# Laminar swirl driven by a rotating magnetic field

A transverse magnetic field that rotates about the axis of a melt column induces axial currents. Their Lorentz force turns the melt in the sense of the field. For a long column with insulated boundaries, a weak skin effect and a swirl much slower than the field, the azimuthal velocity is

$$v(r)=\frac{\sigma\omega B^2}{16\mu}\,r\,(R^2-r^2).$$

This page derives the profile, checks it by a torque balance, and finds conditions under which the premises are consistent and the laminar flow is stable.

## 1. Premises and conventions

We use SI units and cylindrical coordinates $(r,\theta,z)$ with $z$ along the column axis. The melt fills $r<R$.

- **Melt.** Conductivity $\sigma$, dynamic viscosity $\mu$ and density $\rho$ are uniform and constant. The melt is incompressible, Newtonian and non-magnetic, with permeability $\mu_0$. Gravity acts along $z$ and is balanced by pressure.
- **Boundaries.** The side wall is at rest and the melt does not slip on it. No current crosses the side wall or the ends.
- **Length.** We treat a section so far from the ends that the electric field, the current and the velocity do not depend on $z$.
- **Field.** The applied field has constant magnitude $B$ and turns with angular frequency $\omega>0$ towards increasing $\theta$:
$$\mathbf B=B(\cos\omega t,\ \sin\omega t,\ 0)\quad\text{in Cartesian components.}$$
Thus $B$ is the peak value of each transverse component. No other magnetic field is present.
- **Electrodynamics.** The displacement current is dropped, and Ohm's law is $\mathbf j=\sigma(\mathbf E+\mathbf v\times\mathbf B)$.
- **Weak skin effect.** The field inside the melt is set equal to the applied field. Section 6 gives the resulting error in the mean force.
- **Slow swirl.** The velocity is $\mathbf v=v(r)\,\hat{\boldsymbol\theta}$ with $|v|\ll\omega r$. Section 6 checks this against the solution.

## 2. The induced current

Let $\varphi=\theta-\omega t$ be the angle measured from the instantaneous field direction. Projecting the field onto the cylindrical unit vectors gives

$$B_r=B\cos\varphi,\qquad B_\theta=-B\sin\varphi.$$

The vector potential $\mathbf A=A\,\hat{\mathbf z}$ with

$$A=B\,r\sin\varphi$$

reproduces both components, because $B_r=r^{-1}\partial A/\partial\theta$ and $B_\theta=-\partial A/\partial r$.

The electric field is $\mathbf E=-\hat{\mathbf z}\,\partial A/\partial t-\nabla\Phi$. We now show that the scalar potential $\Phi$ contributes nothing in this section.

Since $\mathbf E$ and $A$ do not depend on $z$, neither does $\nabla\Phi$. Hence $\partial\Phi/\partial z$ has zero gradient and depends on time alone:

$$\Phi=-e(t)\,z+\Phi_\perp(r,\theta,t).$$

**Axial part.** The motional field is $v\hat{\boldsymbol\theta}\times\mathbf B=-vB_r\hat{\mathbf z}$, so

$$j_z=\sigma\left(-\frac{\partial A}{\partial t}+e-vB_r\right).$$

Without the displacement current, Ampère's law gives $\nabla\cdot\mathbf j=0$. Apply this to the melt between our section and an insulated end. No current leaves through the walls, so the net current through the section is zero. The first and last terms of $j_z$ are proportional to $\cos\varphi$ and integrate to zero over $\theta$. Therefore $e=0$.

**Transverse part.** The transverse current is $-\sigma\nabla_\perp\Phi_\perp$. Its divergence vanishes, so $\nabla_\perp^2\Phi_\perp=0$, and the insulating wall requires $\partial\Phi_\perp/\partial r=0$ at $r=R$. Multiplying Laplace's equation by $\Phi_\perp$ and integrating by parts over the section gives $\int|\nabla_\perp\Phi_\perp|^2\,dS=0$. Thus $\Phi_\perp$ is uniform and drives no current.

With $-\partial A/\partial t=\omega rB\cos\varphi$, the current is

$$j_z=\sigma B(\omega r-v)\cos\varphi .$$

The slow-swirl premise removes $v$ next to $\omega r$:

$$j_z=\sigma\omega B\,r\cos\varphi .$$

## 3. The Lorentz force

The force density is $\mathbf f=\mathbf j\times\mathbf B$. Since $\hat{\mathbf z}\times\hat{\mathbf r}=\hat{\boldsymbol\theta}$ and $\hat{\mathbf z}\times\hat{\boldsymbol\theta}=-\hat{\mathbf r}$,

$$f_\theta=j_zB_r=\sigma\omega B^2r\cos^2\varphi=\tfrac12\sigma\omega B^2r\,(1+\cos2\varphi),$$

$$f_r=-j_zB_\theta=\sigma\omega B^2r\sin\varphi\cos\varphi=\tfrac12\sigma\omega B^2r\sin2\varphi .$$

The parts that vary with $2\varphi$ are together the gradient of one function,

$$\psi=\tfrac14\sigma\omega B^2r^2\sin2\varphi,$$

because

$$\frac{\partial\psi}{\partial r}=\tfrac12\sigma\omega B^2r\sin2\varphi,\qquad
\frac1r\frac{\partial\psi}{\partial\theta}=\tfrac12\sigma\omega B^2r\cos2\varphi .$$

The force is therefore

$$\mathbf f=\tfrac12\sigma\omega B^2r\,\hat{\boldsymbol\theta}+\nabla\psi .$$

In an incompressible melt between fixed walls, $\nabla\psi$ is balanced by a pressure $\psi$. The pulsating part of the force thus drives no motion in this model, and a steady velocity solves the equations at every instant. The remaining force has the curl $\sigma\omega B^2\hat{\mathbf z}$, which no pressure gradient can balance.

## 4. The velocity profile

Write the pressure, after removal of its hydrostatic part, as $p=\psi+P$. For a steady velocity $v(r)\hat{\boldsymbol\theta}$ the radial and azimuthal Navier–Stokes equations are

$$-\frac{\rho v^2}{r}=-\frac{\partial P}{\partial r},$$

$$0=-\frac1r\frac{\partial P}{\partial\theta}+\mu\frac{d}{dr}\left[\frac1r\frac{d(rv)}{dr}\right]+\tfrac12\sigma\omega B^2r .$$

In the second equation every term but the first depends on $r$ alone, so $\partial P/\partial\theta$ does too. The pressure must return to its value after one turn in $\theta$, which requires $\partial P/\partial\theta=0$. The radial equation then fixes $P(r)$ as the pressure that supplies the centripetal force.

The azimuthal balance becomes

$$\frac{d}{dr}\left[\frac1r\frac{d(rv)}{dr}\right]=-G\,r,\qquad G=\frac{\sigma\omega B^2}{2\mu}.$$

A first integration gives

$$\frac1r\frac{d(rv)}{dr}=-\frac{G r^2}{2}+c_1 .$$

Multiplying by $r$, integrating again and dividing by $r$ gives

$$v=-\frac{G r^3}{8}+\frac{c_1r}{2}+\frac{c_2}{r}.$$

The velocity is finite on the axis, so $c_2=0$. No slip at $r=R$ gives $c_1=GR^2/4$. Hence

$$v=\frac G8\,r(R^2-r^2)=\frac{\sigma\omega B^2}{16\mu}\,r(R^2-r^2).$$

It is convenient to define

$$C=\frac{\sigma\omega B^2}{16\mu},\qquad v=C\,r(R^2-r^2).$$

The melt near the axis turns at the angular velocity $v/r\to CR^2$. The speed peaks where $dv/dr=C(R^2-3r^2)=0$, which is at $r=R/\sqrt3$:

$$v_{\max}=\frac{2CR^3}{3\sqrt3}=\frac{\sigma\omega B^2R^3}{24\sqrt3\,\mu}.$$

## 5. Check by torque balance

The profile also follows from the angular momentum of an inner cylinder of radius $r$. Per unit length, the magnetic torque on it is

$$\int_0^r s\left(\tfrac12\sigma\omega B^2s\right)2\pi s\,ds=\frac{\pi}{4}\sigma\omega B^2r^4 .$$

The viscous shear stress at its surface is $\mu r\,d(v/r)/dr$, with lever arm $r$ and area $2\pi r$ per unit length. In a steady state the two torques cancel:

$$2\pi\mu r^3\frac{d}{dr}\left(\frac vr\right)=-\frac{\pi}{4}\sigma\omega B^2r^4
\quad\Longrightarrow\quad
\frac{d}{dr}\left(\frac vr\right)=-\frac{\sigma\omega B^2}{8\mu}\,r .$$

Integrating from $r$ to $R$, where $v=0$, gives $v/r=\sigma\omega B^2(R^2-r^2)/(16\mu)$. This is the profile of Section 4. At $r=R$ the same balance shows that the wall takes up the whole magnetic torque, $\pi\sigma\omega B^2R^4/4$ per unit length.

## 6. Consistency of the two approximations

**Slow swirl.** The term dropped from the current, relative to the term kept, is

$$\frac{v}{\omega r}=\frac{\sigma B^2(R^2-r^2)}{16\mu}\le\frac{\sigma B^2R^2}{16\mu}.$$

The premise is consistent when the right-hand side is much smaller than 1. The frequency cancels from this condition, because the driven swirl is itself proportional to $\omega$.

**Skin effect.** Now let the currents modify the field, with the melt treated as resting. Put $A=\operatorname{Im}[g(r)e^{i\varphi}]$. In the melt, Ampère's law $\nabla^2A=-\mu_0j_z$ with $j_z=-\sigma\,\partial A/\partial t$ gives

$$g''+\frac{g'}r-\frac g{r^2}+k^2g=0,\qquad k^2=i\mu_0\sigma\omega .$$

The solution finite on the axis is $g=aJ_1(kr)$. In the non-conducting, non-magnetic space outside, the solution that tends to the applied field far away is $g=Br+d/r$. It satisfies $g'+g/r=2B$ for every $d$. Both $g$ and $g'$ are continuous at $R$, and $J_1'(x)+J_1(x)/x=J_0(x)$, so

$$a\,kJ_0(kR)=2B,\qquad g=\frac{2B\,J_1(kr)}{kJ_0(kR)} .$$

The current has complex amplitude $i\sigma\omega g$ and the radial field has $ig/r$. The angular mean of their product is $\sigma\omega|g|^2/(2r)$. Relative to $\tfrac12\sigma\omega B^2r$, the mean force is thus multiplied by $|g/(Br)|^2$. Define

$$S=\mu_0\sigma\omega R^2 .$$

The power series of the Bessel functions give

$$\left|\frac{2J_1(kr)}{kr}\right|^2=1+\frac{S^2}{192}\frac{r^4}{R^4}+O(S^4),\qquad |J_0(kR)|^2=1+\frac{S^2}{32}+O(S^4),$$

and therefore

$$\left|\frac{g}{Br}\right|^2=1-\frac{S^2}{32}+\frac{S^2}{192}\frac{r^4}{R^4}+O(S^4).$$

The terms linear in $S$ shift the phase of the field and cancel from the mean force. To order $S^2$ the reduction is largest on the axis, where it is $S^2/32$.

The full force factor in the limit $r\to0$, $1/|J_0(kR)|^2$, is compared with its leading-order form $1-S^2/32$ in the plot against $S$, for a melt treated as resting. The curves merge at small $S$ and separate as $S$ grows, with the leading order overstating the reduction: at $S=2$ the factors are 0.888 and 0.875, at $S=4$ they are 0.662 and 0.500.

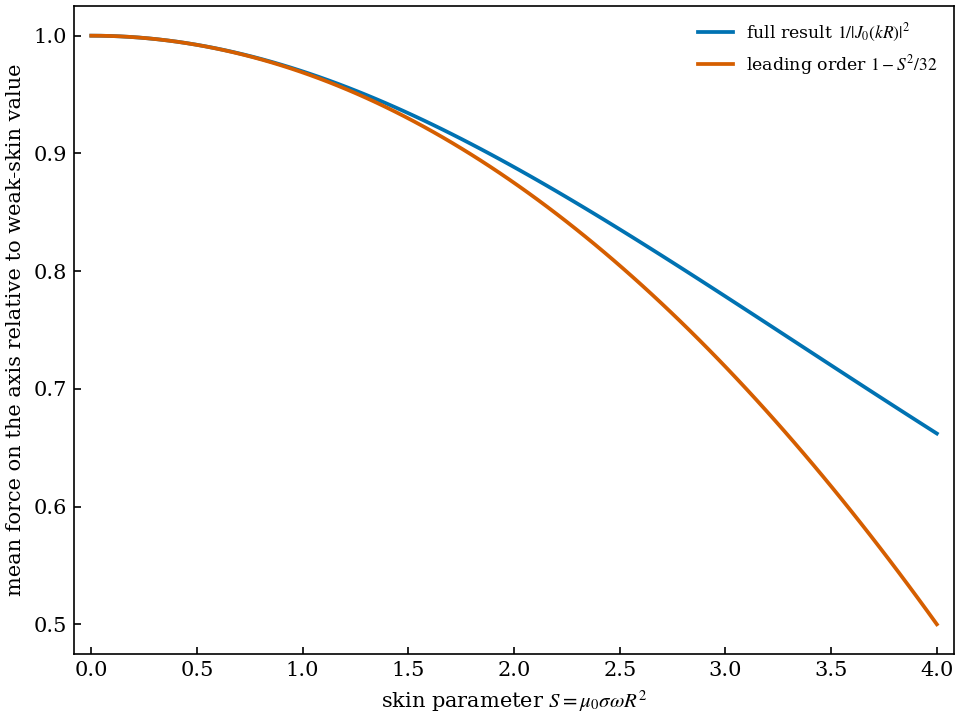

## 7. A sufficient condition for laminar flow

The steady profile describes the melt if disturbances die out. Let $\mathbf u$ be a smooth disturbance of any size that vanishes at the wall. Let it and its pressure be periodic along $z$. The magnetic force is kept fixed, in line with the slow-swirl premise. Subtract the steady equation from the full Navier–Stokes equation, multiply by $\mathbf u$ and integrate over one period. The pressure term and the terms describing transport of $\mathbf u$ integrate to zero, since both velocity fields are divergence-free and $\mathbf u$ vanishes at the wall. With $\nu=\mu/\rho$ and $E=\tfrac12\int|\mathbf u|^2dV$, this leaves

$$\frac{dE}{dt}=-\int u_ru_\theta\,r\frac{d}{dr}\left(\frac vr\right)dV-\nu\int|\nabla\mathbf u|^2dV .$$

Two bounds close the argument.

1. Since $r\,d(v/r)/dr=-2Cr^2$ and $2u_ru_\theta\le|\mathbf u|^2$, the first term is at most $CR^2\int|\mathbf u|^2dV$.
2. Each Cartesian component of $\mathbf u$ vanishes at $r=R$. The lowest eigenvalue of $-\nabla^2$ on the disc with this condition is $(j_0/R)^2$, where $j_0$ is the first positive zero of $J_0$. Derivatives along $z$ add a non-negative amount. Hence $\int|\nabla\mathbf u|^2dV\ge(j_0/R)^2\int|\mathbf u|^2dV$.

Together they give

$$\frac{dE}{dt}\le-2\gamma E,\qquad \gamma=\frac{\nu j_0^2}{R^2}-CR^2 .$$

If $CR^4/\nu<j_0^2$, then $\gamma>0$ and every such disturbance decays. The condition is sufficient. The argument does not decide what happens when it is violated.

## 8. Numerical illustration: a column of molten tin

Take a model column of molten tin with radius 10 mm in a field of 0.01 mT that makes 100 turns per second, so $\omega=2\pi\times$ 100 Hz. The melt parameters are assumed round values: conductivity 2 × 10⁶ S/m, viscosity 0.002 Pa s and density 7000 kg/m³. The results belong to this model.

**Premises.**

- The skin parameter is $S=$ 0.158, and the leading reduction of the mean force on the axis is $S^2/32=$ 7.8 × 10⁻⁴.
- The largest ratio of swirl to field rotation is $\sigma B^2R^2/(16\mu)=$ 6.25 × 10⁻⁷.
- Both corrections are below one thousandth.
- The stability parameter is $CR^4/\nu=$ 0.137, below the bound $j_0^2=$ 5.78. The laminar flow is therefore stable in the sense of Section 7.

**Swirl.** The coefficient is $C=$ 3.93 m⁻² s⁻¹. The speed peaks at $r=R/\sqrt3=$ 5.77 mm, with

$$v_{\max}=\frac{\sigma\omega B^2R^3}{24\sqrt3\,\mu},$$

which equals 1.51 µm/s. Near the axis the melt needs $2\pi/(CR^2)=$ 16000 s for one turn.